# Appendix: Echo modulation and strong-coupling artefacts of an AB spin system

## A.1 Model, conventions and result

Two spin-1/2 nuclei of the same isotope, with spin operators $\mathbf I$ and $\mathbf S$, have resonance offsets $\nu_I$ and $\nu_S$ and an isotropic scalar coupling $J$, all in hertz. The total spin is $\mathbf K=\mathbf I+\mathbf S$, and $K_\pm=K_x\pm iK_y$, with the same notation for each spin. In the rotating frame the Hamiltonian, divided by $\hbar$, is

$$
H=2\pi\nu_0K_z+H_0,\qquad H_0=\pi\Delta\nu\,(I_z-S_z)+2\pi J\,\mathbf I\cdot\mathbf S, \tag{A1}
$$

where $\nu_0=(\nu_I+\nu_S)/2$ and $\Delta\nu=\nu_I-\nu_S$. This equation fixes the signs of the offsets and of the coupling. We take $\Delta\nu>0$ and $J>0$, with no restriction on their ratio, and define

$$
D=\sqrt{\Delta\nu^2+J^2},\qquad s=\frac JD,\qquad c=\frac{\Delta\nu}{D},\qquad s^2+c^2=1. \tag{A2}
$$

The traceless part of the initial density operator is proportional to $K_z$, and a $\pi/2$ pulse about $y$ turns it into $K_x$. The spins then evolve freely for a time $\tau$, receive a $\pi$ pulse about $x$, and evolve for a second time $\tau$. The total length of the echo is $t=2\tau$, and the acquisition time $t_2$ is counted from the end of the second delay. The pulses are instantaneous and act equally on both spins, and relaxation is left out. With $U(\tau)=e^{-iH\tau}$ and $R=e^{-i\pi K_x}$, the complex signal is

$$
M(t,t_2)=\tfrac12\operatorname{Tr}\!\left[K_+\,W K_x W^\dagger\right],\qquad W=U(\tau+t_2)\,R\,U(\tau). \tag{A3}
$$

Since $R$ commutes with $K_x$ and $\operatorname{Tr}[K_+K_x]=2$, the normalisation is $M(0,0)=1$.

An operator $Q$ has coherence order $p$ if $[K_z,Q]=pQ$. Free evolution preserves $p$, because $H$ commutes with $K_z$. The $\pi$ pulse reverses $p$, because $RK_zR^\dagger=-K_z$. The trace with $K_+$ selects $p=-1$. Of the two halves of $K_x=(K_++K_-)/2$, the signal therefore comes from $K_+/2$:

$$
M(t,t_2)=\tfrac14\operatorname{Tr}\!\left[K_+\,W K_+ W^\dagger\right]. \tag{A4}
$$

A term $w\exp[2\pi i(F_1t+F_2t_2)]$ in $M$ is called a line of weight $w$ at the position $(F_1,F_2)$ of the two-dimensional J spectrum. Thus $F_1$ is conjugate to the total echo length $t$. The echo amplitude is $E(t)=M(t,0)$, and the result to be proved is

$$
\boxed{\begin{aligned}E(t)={}&(1-s^2)\cos\pi Jt\\&+\frac s2\Big[(1+s)\cos\pi(D-J)t-(1-s)\cos\pi(D+J)t\Big].\end{aligned}} \tag{A5}
$$

Section A.2 derives it from the stationary states of $H$, and Section A.3 from equations of motion for spin operators. Both start from (A4), and neither uses a result of the other.

## A.2 First derivation: eigenstates and coherence transfer

### Levels and transitions

In the product basis the first label belongs to $I$ and the second to $S$, with $\alpha$ and $\beta$ denoting $m=+1/2$ and $m=-1/2$. The states $|\alpha\alpha\rangle$ and $|\beta\beta\rangle$ are eigenstates of $H$. In the subspace spanned by $|\alpha\beta\rangle$ and $|\beta\alpha\rangle$,

$$
\frac{H}{2\pi}=-\frac J4\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac D2\begin{pmatrix}c&s\\s&-c\end{pmatrix}.
$$

Define $\theta$ by $\cos2\theta=c$ and $\sin2\theta=s$. The eigenstates, and the eigenvalues $\varepsilon_n$ of $H/2\pi$, are

$$
\begin{aligned}
|1\rangle&=|\alpha\alpha\rangle, &\varepsilon_1&=\nu_0+J/4,\\
|2\rangle&=\cos\theta\,|\alpha\beta\rangle+\sin\theta\,|\beta\alpha\rangle, &\varepsilon_2&=-J/4+D/2,\\
|3\rangle&=-\sin\theta\,|\alpha\beta\rangle+\cos\theta\,|\beta\alpha\rangle, &\varepsilon_3&=-J/4-D/2,\\
|4\rangle&=|\beta\beta\rangle, &\varepsilon_4&=-\nu_0+J/4.
\end{aligned} \tag{A6}
$$

The operator $K_+$ takes $|\beta\beta\rangle$ to $|\alpha\beta\rangle+|\beta\alpha\rangle$, and takes each of these two product states to $|\alpha\alpha\rangle$. In the eigenbasis it is

$$
K_+=u\,|1\rangle\langle2|+v\,|1\rangle\langle3|+u\,|2\rangle\langle4|+v\,|3\rangle\langle4|, \tag{A7}
$$

with $u=\cos\theta+\sin\theta$ and $v=\cos\theta-\sin\theta$. The double-angle formulas give

$$
u^2=1+s,\qquad v^2=1-s,\qquad uv=c.
$$

We write $\mu_{mn}=\langle m|K_+|n\rangle$ for these four matrix elements and $f_{mn}=\varepsilon_m-\varepsilon_n$ for the transition frequencies:

$$
\begin{aligned}
f_{12}&=\nu_0-\tfrac12(D-J), & f_{24}&=\nu_0+\tfrac12(D-J),\\
f_{13}&=\nu_0+\tfrac12(D+J), & f_{34}&=\nu_0-\tfrac12(D+J).
\end{aligned} \tag{A8}
$$

Without the $\pi$ pulse and the two delays, $W=U(t_2)$ and the signal (A3) is $\tfrac14\sum\mu_{mn}^2e^{2\pi if_{mn}t_2}$. This is the AB quartet, with two inner lines of weight $(1+s)/4$ and two outer lines of weight $(1-s)/4$.

### The refocusing pulse in the eigenbasis

For one spin a rotation by $\pi$ about $x$ is $-i\sigma_x$, where $\sigma_x$ is the Pauli matrix. Hence $R=-X$ with $X=\sigma_x\otimes\sigma_x$, and the overall sign cancels in (A4). The operator $X$ interchanges $\alpha$ and $\beta$ on both spins. It exchanges $|1\rangle$ with $|4\rangle$, and it turns $|2\rangle$ into $\sin\theta\,|\alpha\beta\rangle+\cos\theta\,|\beta\alpha\rangle$ and $|3\rangle$ into $\cos\theta\,|\alpha\beta\rangle-\sin\theta\,|\beta\alpha\rangle$. Projection on the states (A6) gives

$$
X|2\rangle=s|2\rangle+c|3\rangle,\qquad X|3\rangle=c|2\rangle-s|3\rangle. \tag{A9}
$$

Under $Q\to XQX$ the four coherences in (A7) become

$$
\begin{aligned}
|1\rangle\langle2|&\to s\,|4\rangle\langle2|+c\,|4\rangle\langle3|,\\
|1\rangle\langle3|&\to c\,|4\rangle\langle2|-s\,|4\rangle\langle3|,\\
|2\rangle\langle4|&\to s\,|2\rangle\langle1|+c\,|3\rangle\langle1|,\\
|3\rangle\langle4|&\to c\,|2\rangle\langle1|-s\,|3\rangle\langle1|.
\end{aligned} \tag{A10}
$$

The pulse thus divides each coherence between two transitions, with transfer coefficients $c$ and $\pm s$. There are eight pathways in all.

### Sum over pathways

Consider the pathway that starts as $|m\rangle\langle n|$ and is transferred to $|n'\rangle\langle m'|$, where $mn$ and $m'n'$ are two of the transitions (A8). It starts with amplitude $\mu_{mn}$ and acquires the phase factor $e^{-2\pi if_{mn}\tau}$ in the first delay. The pulse multiplies it by the coefficient $T$ read from (A10). The subsequent evolution supplies $e^{2\pi if_{m'n'}(\tau+t_2)}$, and detection supplies $\operatorname{Tr}[K_+|n'\rangle\langle m'|]=\mu_{m'n'}$. With $\tau=t/2$, the pathway contributes to (A4) a line with

$$
w=\tfrac14\,\mu_{mn}\,T\,\mu_{m'n'},\qquad F_1=\tfrac12\left(f_{m'n'}-f_{mn}\right),\qquad F_2=f_{m'n'}. \tag{A11}
$$

For example, the pathway $12\to24$ has $w=su^2/4=s(1+s)/4$ and $F_1=(D-J)/2$. The pathway $12\to34$ has $w=cuv/4=c^2/4$ and $F_1=-J/2$. The complete list is as follows.

| Pathway | $T$ | Weight $w$ | $F_1$ | $F_2-\nu_0$ |
|---|---|---|---|---|
| $13\to24$ | $c$ | $c^2/4$ | $-J/2$ | $+(D-J)/2$ |
| $24\to13$ | $c$ | $c^2/4$ | $+J/2$ | $+(D+J)/2$ |
| $12\to34$ | $c$ | $c^2/4$ | $-J/2$ | $-(D+J)/2$ |
| $34\to12$ | $c$ | $c^2/4$ | $+J/2$ | $-(D-J)/2$ |
| $12\to24$ | $s$ | $s(1+s)/4$ | $+(D-J)/2$ | $+(D-J)/2$ |
| $24\to12$ | $s$ | $s(1+s)/4$ | $-(D-J)/2$ | $-(D-J)/2$ |
| $34\to13$ | $-s$ | $-s(1-s)/4$ | $+(D+J)/2$ | $+(D+J)/2$ |
| $13\to34$ | $-s$ | $-s(1-s)/4$ | $-(D+J)/2$ | $-(D+J)/2$ |

The mean offset $\nu_0$ has cancelled from every $F_1$. At $t_2=0$ the lines combine in pairs of equal weight and opposite $F_1$. The first four rows give $c^2\cos\pi Jt$. The next two give $\tfrac12s(1+s)\cos\pi(D-J)t$, and the last two give $-\tfrac12s(1-s)\cos\pi(D+J)t$. With $c^2=1-s^2$ their sum is (A5).

## A.3 Second derivation: operator equations of motion

### A closed set of four operators

Define two in-phase operators, $O_1$ and $O_2$, and two antiphase operators, $O_3$ and $O_4$:

$$
\begin{aligned}
O_1&=I_++S_+, & O_3&=2(I_+S_z-I_zS_+),\\
O_2&=I_+-S_+, & O_4&=2(I_+S_z+I_zS_+).
\end{aligned} \tag{A12}
$$

All four have coherence order $+1$, and $O_1=K_+$. The trace of a product of an $I$ operator and an $S$ operator factorises into one-spin traces, which gives $\operatorname{Tr}[O_jO_k^\dagger]=4\delta_{jk}$.

From $[I_z,I_+]=I_+$ and $[S_z,S_+]=S_+$, commutation with $I_z-S_z$ interchanges $O_1$ with $O_2$ and $O_3$ with $O_4$.

For the coupling term, write $\mathbf I\cdot\mathbf S=I_zS_z+\tfrac12(I_+S_-+I_-S_+)$ and use $[I_-,I_+]=-2I_z$. Then

$$
[\mathbf I\cdot\mathbf S,I_+]=I_+S_z-I_zS_+=-[\mathbf I\cdot\mathbf S,S_+],
$$

so that $[\mathbf I\cdot\mathbf S,O_2]=O_3$. The remaining commutators follow from the operator $P=\tfrac12+2\,\mathbf I\cdot\mathbf S$, which exchanges two spins 1/2 and satisfies $P^2=1$. The operators $O_1$ and $O_4$ are symmetric under exchange and hence commute with $\mathbf I\cdot\mathbf S$. The operator $O_2$ is antisymmetric, so

$$
[\mathbf I\cdot\mathbf S,O_3]=\tfrac14\big[P,[P,O_2]\big]=\tfrac12(O_2-PO_2P)=O_2.
$$

With the abbreviations $a=\pi\Delta\nu$ and $b=2\pi J$, the results are

$$
\begin{aligned}
[H_0,O_1]&=aO_2, & [H_0,O_2]&=aO_1+bO_3,\\
[H_0,O_3]&=bO_2+aO_4, & [H_0,O_4]&=aO_3.
\end{aligned} \tag{A13}
$$

The set is closed under commutation with $H_0$. We can therefore expand

$$
O(\tau)\equiv e^{-iH_0\tau}K_+e^{iH_0\tau}=x_1O_1-ix_2O_2-x_3O_3+ix_4O_4. \tag{A14}
$$

Inserting this in $dO/d\tau=-i[H_0,O]$ and comparing coefficients gives

$$
\dot x_1=-ax_2,\qquad \dot x_2=ax_1-bx_3,\qquad \dot x_3=bx_2-ax_4,\qquad \dot x_4=ax_3, \tag{A15}
$$

with $x_1(0)=1$ and $x_2(0)=x_3(0)=x_4(0)=0$.

The coefficient matrix of (A15) is real and antisymmetric. The $x_j$ are consequently real, and $x_1^2+x_2^2+x_3^2+x_4^2=1$ at all times. The equations and initial values are also unchanged when $\tau$, $x_2$ and $x_4$ are reversed in sign together. By uniqueness of the solution, $x_1$ and $x_3$ are even functions of $\tau$, and $x_2$ and $x_4$ are odd.

### The echo as an overlap

Set $t_2=0$ in (A4) and use the cyclic property of the trace to move the second delay onto the detection operator:

$$
E=\tfrac14\operatorname{Tr}\!\left[\,U^\dagger(\tau)K_+U(\tau)\;R\,U(\tau)K_+U^\dagger(\tau)R^\dagger\right].
$$

The term $2\pi\nu_0K_z$ commutes with $H_0$. It multiplies $U^\dagger K_+U$ by $e^{2\pi i\nu_0\tau}$ and $UK_+U^\dagger$ by $e^{-2\pi i\nu_0\tau}$, and these factors cancel. Thus

$$
E=\tfrac14\operatorname{Tr}\!\left[O(-\tau)\,R\,O(\tau)R^\dagger\right]. \tag{A16}
$$

A rotation by $\pi$ about $x$ sends $I_+$ to $I_-$ and $I_z$ to $-I_z$, and acts likewise on $S$. It takes each in-phase operator into its adjoint and each antiphase operator into minus its adjoint. Together with the parities of the $x_j$, this gives

$$
\begin{aligned}
O(-\tau)&=x_1O_1+ix_2O_2-x_3O_3-ix_4O_4,\\
R\,O(\tau)R^\dagger&=x_1O_1^\dagger-ix_2O_2^\dagger+x_3O_3^\dagger-ix_4O_4^\dagger,
\end{aligned}
$$

where every $x_j$ is taken at $+\tau$. Orthogonality and the conserved norm reduce (A16) to

$$
E(2\tau)=x_1^2+x_2^2-x_3^2-x_4^2=1-2\left(x_3^2+x_4^2\right). \tag{A17}
$$

The echo amplitude is one minus twice the fraction of the squared norm that is antiphase when the $\pi$ pulse arrives. In particular, $E$ is real and $-1\le E\le1$.

### Solution by Laplace transformation

Let $\tilde x_j(z)=\int_0^\infty x_j(\tau)e^{-z\tau}d\tau$ for $\operatorname{Re}z>0$. The system (A15) becomes

$$
z\tilde x_1-1=-a\tilde x_2,\quad z\tilde x_2=a\tilde x_1-b\tilde x_3,\quad z\tilde x_3=b\tilde x_2-a\tilde x_4,\quad z\tilde x_4=a\tilde x_3.
$$

The last two equations give $\tilde x_3=bz\tilde x_2/(z^2+a^2)$, and the first gives $\tilde x_1=(1-a\tilde x_2)/z$. Substitution in the second yields

$$
\tilde x_2=\frac{a(z^2+a^2)}{N(z)},\qquad \tilde x_3=\frac{abz}{N(z)},\qquad \tilde x_4=\frac{a^2b}{N(z)}, \tag{A18}
$$

with $N(z)=(z^2+a^2)^2+b^2z^2$. The frequencies $\omega_\pm=\pi(D\pm J)$ satisfy $\omega_+\omega_-=a^2$ and $\omega_+^2+\omega_-^2=2a^2+b^2$. Hence $N=(z^2+\omega_-^2)(z^2+\omega_+^2)$, and since $\omega_+^2-\omega_-^2=4\pi^2DJ$,

$$
\frac{ab}{N(z)}=\frac c2\left[\frac1{z^2+\omega_-^2}-\frac1{z^2+\omega_+^2}\right].
$$

The inverse transforms of $z/(z^2+\omega^2)$ and $1/(z^2+\omega^2)$ are $\cos\omega\tau$ and $\omega^{-1}\sin\omega\tau$. Using $ac/\omega_\mp=1\pm s$, and writing $\phi=\pi D\tau$ and $\psi=\pi J\tau$, we obtain

$$
\begin{aligned}
x_3&=\tfrac c2\left(\cos\omega_-\tau-\cos\omega_+\tau\right)=c\sin\phi\sin\psi,\\
x_4&=\tfrac12\left[(1+s)\sin\omega_-\tau-(1-s)\sin\omega_+\tau\right]\\&=s\sin\phi\cos\psi-\cos\phi\sin\psi.
\end{aligned} \tag{A19}
$$

Squaring and adding, with $c^2=1-s^2$, gives

$$
x_3^2+x_4^2=\sin^2\psi+s^2\sin^2\phi\cos2\psi-\tfrac s2\sin2\phi\sin2\psi.
$$

Now $2\phi=\pi Dt$ and $2\psi=\pi Jt$, so (A17) becomes

$$
E(t)=(1-s^2)\cos\pi Jt+s^2\cos\pi Dt\,\cos\pi Jt+s\sin\pi Dt\,\sin\pi Jt. \tag{A20}
$$

By the product-to-sum formulas, the last two terms contain $\cos\pi(D-J)t$ with coefficient $(s^2+s)/2$ and $\cos\pi(D+J)t$ with coefficient $(s^2-s)/2$. This is (A5).

## A.4 Consequences

### Extra lines in the J spectrum

Besides the four main lines at $F_1=\pm J/2$, the spectrum has four extra lines, the strong-coupling artefacts, at $F_1=\pm(D-J)/2$ and $F_1=\pm(D+J)/2$. The weights of a single line of each of these three kinds are, in that order,

$$
w_0=\frac{1-s^2}{4},\qquad w_-=\frac{s(1+s)}4,\qquad w_+=-\frac{s(1-s)}4. \tag{A21}
$$

The extra lines arise with an ideal $\pi$ pulse, from the coefficients $\pm s$ in (A10). At fixed $F_2$ the weights add to $w_0+w_\mp=(1\pm s)/4$, which are those of the AB quartet. The ratio $w_-/w_0$ equals $s/(1-s)$, so the positive extra lines outweigh the main lines when $s>1/2$, that is, when $\Delta\nu<\sqrt3\,J$.

Under the shear $F_2\to F_2-F_1$, the table of pathways places the main lines at $\nu_0\pm D/2$, with total weight $(1-s^2)/2$ at each position. All four extra lines move to the midpoint $\nu_0$, where their weights sum to $s^2$.

### Limits

**Weak coupling.** Bounding each cosine in (A5) by one gives $|E-\cos\pi Jt|\le s+s^2$. As $J/\Delta\nu\to0$, the difference from $\cos\pi Jt$ tends to zero uniformly in $t$. The weights of the extra lines are of first order in $s$, whereas the loss from the main lines is of second order.

**Short times.** From (A19), $x_3=\pi^2\Delta\nu J\tau^2+O(\tau^4)$, and (A15) then makes $x_4$ of order $\tau^3$. Equation (A17) gives

$$
E(t)=1-\tfrac18\pi^4\Delta\nu^2J^2t^4+O(t^6). \tag{A22}
$$

The extra terms of (A5) thus cancel the $t^2$ term of the main modulation.

**Equivalent spins.** The three coefficients in (A5) sum to one, so $1-E$ is the sum of the same coefficients multiplied by factors of the form $1-\cos y$. Dropping the term with the negative coefficient gives an upper bound. In the other two terms we use $1-\cos y\le2$ and $1-\cos y\le y^2/2$, respectively. With $c\le\Delta\nu/J$, $s(1+s)/2\le1$ and $D-J=\Delta\nu^2/(D+J)\le\Delta\nu^2/2J$, this yields

$$
0\le1-E(t)\le\frac{2\Delta\nu^2}{J^2}+\frac{\pi^2\Delta\nu^4t^2}{8J^2}. \tag{A23}
$$

The modulation therefore vanishes as $\Delta\nu\to0$ at fixed $t$ and $J$. At $\Delta\nu=0$ this also follows from (A13), since $K_+$ then commutes with $H_0$.

This limit is not uniform in $t$. At $t_*=1/(D-J)$ the second cosine in (A5) equals $-1$, and bounding the other two gives $E(t_*)\le1-2s^2$, which tends to $-1$. For small nonzero $\Delta\nu$ the echo still inverts, at a time that grows as $2J/\Delta\nu^2$.

### A model carbon pair

Take as a model two adjacent methylene carbons, both $^{13}\mathrm C$, in a chain molecule such as 1-hexanol. The protons are taken to be fully decoupled, so that (A1) applies. We assume a coupling of 35 Hz and the four shift differences in the first column below. The entries are results of the model and are not data for that molecule. The last column is the echo at $t=1/J$, here 28.6 ms, for which the weak-coupling form $\cos\pi Jt$ gives $-1$.

| Assumed $\Delta\nu$ (Hz) | $s$ | $(D-J)/2$ (Hz) | $(D+J)/2$ (Hz) | $w_0$ | $w_-$ | $w_+$ | $E(1/J)$ |
|---|---|---|---|---|---|---|---|
| 300 | 0.116 | 133.5 | 168.5 | 0.247 | 0.032 | -0.026 | -0.981 |
| 100 | 0.330 | 35.5 | 70.5 | 0.223 | 0.110 | -0.055 | -0.782 |
| 35 | 0.707 | 7.2 | 42.2 | 0.125 | 0.302 | -0.052 | -0.367 |
| 10 | 0.962 | 0.7 | 35.7 | 0.019 | 0.472 | -0.009 | 0.842 |

In every row the main lines lie at $F_1=\pm$17.5 Hz. In the first row each positive extra line has 0.131 times the weight of a main line. The two weights become equal at a shift difference of 60.6 Hz, and in the last two rows the positive extra lines are the stronger. In the last row the echo at $t=1/J$ is positive. It is inverted at $t_*$, which is 0.714 s, where its amplitude is -1.000.

The plot below shows the echo amplitude (A5) for $J$ = 35 Hz and the four shift differences of the table, together with the weak-coupling form $\cos\pi Jt$. At $\Delta\nu$ = 300 Hz the extra lines add only a fast ripple to that cosine, and the departure grows as $\Delta\nu$ falls, until at 10 Hz the echo stays close to $+1$ over the whole interval shown, which ends long before $t_*$. All four curves start flatter than the cosine, as (A22) requires.

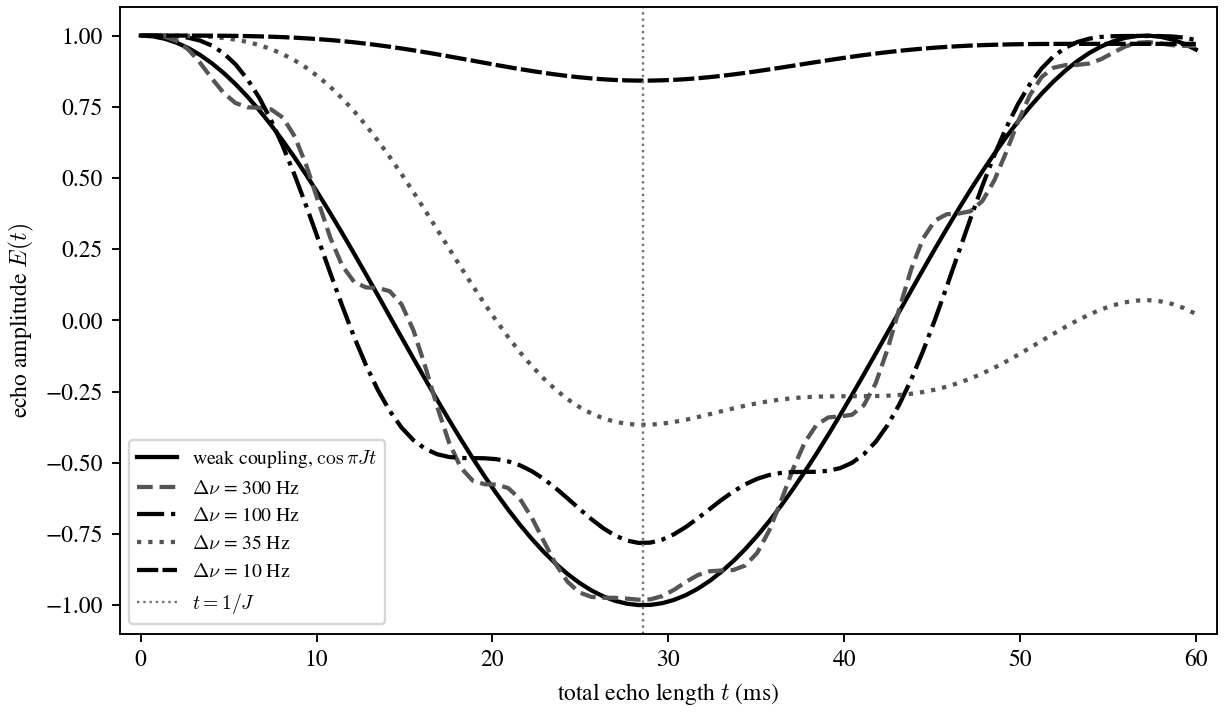

## A.5 What each route assumes

**Common premises.** Both routes rest on (A1) and (A3). The system is an isolated pair of spins 1/2 with constant offsets and a constant isotropic coupling. The two spins start with equal polarisation and are detected with equal sensitivity. The pulses are instantaneous and nonselective, with flip angles $\pi/2$ and $\pi$. There is a single refocusing pulse, at the middle of the interval $t$, and there is no relaxation. Neither route expands in $J/\Delta\nu$ or in $t$. Since $\nu_0$ drops out of both, $E(t)$ is unchanged by a static distribution of $\nu_0$ over the sample.

**The eigenstate route.** This route requires the eigenvalues and eigenvectors of $H$. They are available in closed form because conservation of $K_z$ leaves a block of dimension two as the largest to be diagonalised. The pulse enters through its matrix elements (A9) between those states. The angle $\theta$ is defined whenever $D>0$, so the calculation holds for either sign of $J$ and of $\Delta\nu$. Reversing $J$ reverses $s$ and interchanges the last two terms of (A5), leaving $E(t)$ unchanged.

The equality of the delays is first used when the two phase factors are combined in (A11). For unequal delays the eight weights are the same, and each phase factor takes its own delay. Because every pathway is followed to a definite detected transition, this route gives the $F_2$ coordinate of each line as well as $F_1$.

**The operator route.** This route uses no eigenstates. It requires the closure (A13), which was obtained from the exchange identity for two spins 1/2, and the orthogonality of the four operators. The pulse enters through the rule that in-phase and antiphase operators go into their adjoints with opposite signs.

The reduction to squares in (A17) uses two further premises: the delays are equal, and the operator detected is the same $K_+$ that starts the evolution. Its second form uses the conservation of the norm under unitary evolution. The partial fractions and their inversion require $\omega_+\ne\omega_-$ and $\omega_\pm\ne0$, which hold when $J$ and $\Delta\nu$ are both nonzero. The cases in which one of them vanishes follow by continuity, since the solution of (A15) depends continuously on $a$ and $b$. This route evaluates the signal at $t_2=0$. It gives the $F_1$ frequencies with their weights summed over $F_2$, together with the identity (A17) between the echo amplitude and the antiphase fraction at the refocusing pulse.